A semimetal film whose resistivity falls when thinned: margin comments

Beside the data. Two model semimetal films, in the role of TaAs and differing in thickness alone, are read at 300 K. The readings are made for the exercise and rounded as data are; they are not properties of the compound.

d₁ = 200 nm: sheet resistance R₁ = 3.39 Ω
d₂ = 600 nm: sheet resistance R₂ = 1.26 Ω

Each resistance has a relative standard uncertainty of 0.5 %, each thickness one of 1 nm, and all four errors are independent. With ρ = Rd, the resistivities are 678 Ω nm for the thinner film and 756 Ω nm for the thicker. What do they say about the surfaces?

Beside "add the surface conduction". Let σ_b be the bulk conductivity in S/m and σ_s the sheet conductance of one surface in S. Two equal sheets in parallel with the bulk, exchanging no carriers with it, add 2σ_s to the film's sheet conductance G = 1/R. Dividing by d turns this into a conductivity 2σ_s/d.

Beside "subtract the diffuse loss". Take a spherical Fermi surface, one bulk mean free path λ, and a fraction p of carriers reflected specularly at either surface, independent of angle. A diffusely reflected carrier starts without drift. Far from the other surface, carriers leaving at angle θ to the normal therefore lack a fraction (1−p) exp(−z/(λμ)) of their bulk drift at depth z, where μ = cos θ. Integration over z gives (1−p)λμ.

A direction with azimuth φ from the field contributes to σ_b with weight (3/4π)(1−μ²)cos²φ per solid angle. Over the outgoing half of directions,

(3/4π) · π · ∫₀¹ μ(1−μ²) dμ = 3/16.

Two surfaces give 3/8. The sheet conductance lost is qσ_b, with q = (3/8)(1−p)λ.

Beside "first order". In a finite film, put E = exp(−d/(λμ)). The missing fraction A at departure obeys A = (1−p) + pAE, so A = (1−p)/(1−pE). The depth integral becomes λμ(1−E)A. Compared with (1−p)λμ, it is smaller by the fraction E(1−p)/(1−pE), which is at most E and hence at most exp(−d/λ). The first-order loss is thus too large by at most this fraction of itself.

Beside "the resistivity falls". Collecting the terms,

1/ρ = σ_b + B/d, B = 2σ_s − (3/8)(1−p)σ_bλ.

With σ_b, σ_s, λ and p independent of d, dρ/dd = ρ²B/d². Where 1/ρ is positive, thinning lowers ρ precisely when B > 0, that is, when

2σ_s > (3/8)(1−p)σ_bλ.

Beside "fit the thickness series". Multiply by d: G = σ_b d + B. The slope is the bulk conductivity and the intercept decides the condition. With D = d₂ − d₁,

σ_b = (G₂ − G₁)/D = 1.247 × 10⁶ S/m,
B = (d₂G₁ − d₁G₂)/D = 0.0457 S.

The intercept is positive, so the condition is met. Two points fix two parameters and leave no residual; the straight line is a premise here, not a finding.

How far below its bulk value does thinning take the resistivity? The plot shows ρ = 1/(σ_b + B/d) against d, with σ_b and B held at their fitted values, beside the two readings and the bulk limit 1/σ_b = 802 Ω nm. The curve, which passes through both readings by construction, lies below this limit throughout and falls ever more steeply toward small d.

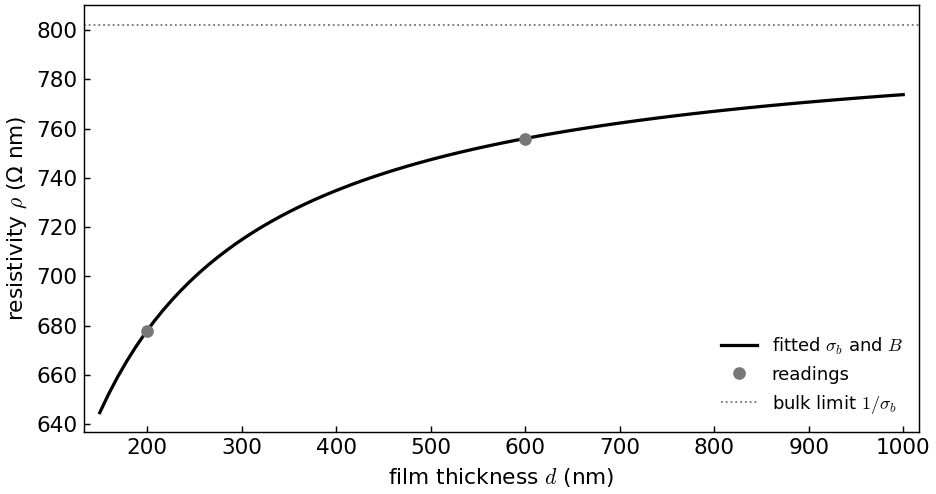

Beside "with errors". To first order, a thickness error δd acts like an error −σ_b δd in G. Each point therefore has the effective variance

vᵢ² = u(Gᵢ)² + σ_b² u(d)²,

where u denotes a standard uncertainty and u(Gᵢ)/Gᵢ = u(Rᵢ)/Rᵢ. Linear propagation gives

u(σ_b) = √(v₁² + v₂²)/D = 1.1 × 10⁴ S/m,
u(B) = √(d₂²v₁² + d₁²v₂²)/D = 0.0036 S.

B exceeds three times its uncertainty. A further scale error common to both resistances would multiply σ_b and B by the same positive factor and leave the sign of B unchanged.

Beside "hence the surface conductance". The line yields B, not its two parts: raising 2σ_s and qσ_b equally changes nothing. Solving for the surface,

σ_s = (B + qσ_b)/2.

Since 0 ≤ p ≤ 1, q lies between 0 and 3λ/8. Without any knowledge of λ, σ_s is at least B/2. The upper end of this expression, (B + 3λσ_b/8)/2 at p = 0, contains λ; take an assumed 40 nm with an assumed standard uncertainty of 5 nm, independent of the other errors.

p = 1: σ_s = 0.0228 S, uncertainty 0.0018 S
p = 0: σ_s = 0.0322 S, uncertainty 0.0021 S

The errors of σ_b and B are correlated, so the second uncertainty comes from the original points:

u(σ_s)² = [(d₂−q)²v₁² + (d₁−q)²v₂²]/(4D²) + [(3/16)σ_b u(λ)]², q = 3λ/8.

For this λ, exp(−d₁/λ) is 0.67 %. The resulting bound on the first-order error in G₁ is below u(G₁).

Beside the answer. The readings determine σ_b and the sign of B. With the assumed λ, they place σ_s between the two values above, up to their uncertainties; a single value requires p as well.